# Sphere or cylinder?

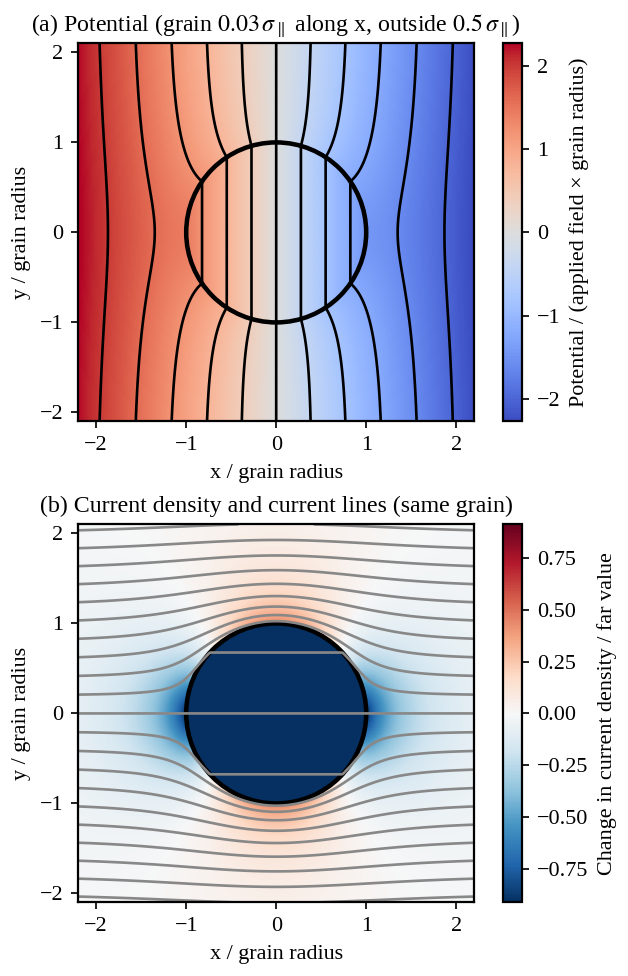

A single grain of a layered conductor sits in a uniform medium that stands in for its neighbours. The grain's poorly conducting axis lies along x, as does the applied field; $\sigma_\parallel$ is its conductivity within the layers. The conductivities are assumed, and the fields are the exact steady-current solution.

The circle could be a section through the centre of a sphere, or through a long cylinder with its axis normal to the page. Neighbouring equipotentials in (a) differ by 0.4 colour-bar units. Far from the grain, the current lines in (b) are 0.20 grain radii apart, with one on the x axis.

1. Decide between the two shapes using (a).
2. Find the current density inside the grain from the lines in (b), and check it against (a).

## Solution

**1.** Inside the circle, the outermost equipotentials stand at $x\approx\pm0.82$, six steps apart. The internal field, relative to the applied one, is

$$\frac{E_\text{in}}{E_0}\approx\frac{6\times0.4}{1.64}\approx1.46.$$

For a depolarization factor $N$ along x and a conductivity ratio $0.03/0.5=0.06$,

$$\frac{E_\text{in}}{E_0}=\frac{1}{1-0.94N}.$$

A sphere ($N=1/3$) gives 1.46; a cylinder ($N=1/2$) gives 1.89, which would put those equipotentials at $x\approx\pm0.64$. The grain is a sphere.

**2.** The first line above the axis crosses the grain at $y\approx0.68$, but lies at 0.20 far away. In a sphere's field, rotating this line about the x axis encloses a tube of constant current, whose area scales as $y^2$:

$$\frac{j_\text{in}}{j_0}\approx\left(\frac{0.20}{0.68}\right)^2\approx0.087.$$

Panel (a) gives $0.06\times1.46\approx0.088$, in agreement within reading error.

Taking line spacing as a direct measure of current density would give $0.20/0.68\approx0.29$, more than three times too much. That rule holds for a cylinder, yet even a cylinder would carry only $0.06\times1.89\approx0.11$ here. Panel (b) therefore rules out the cylinder independently.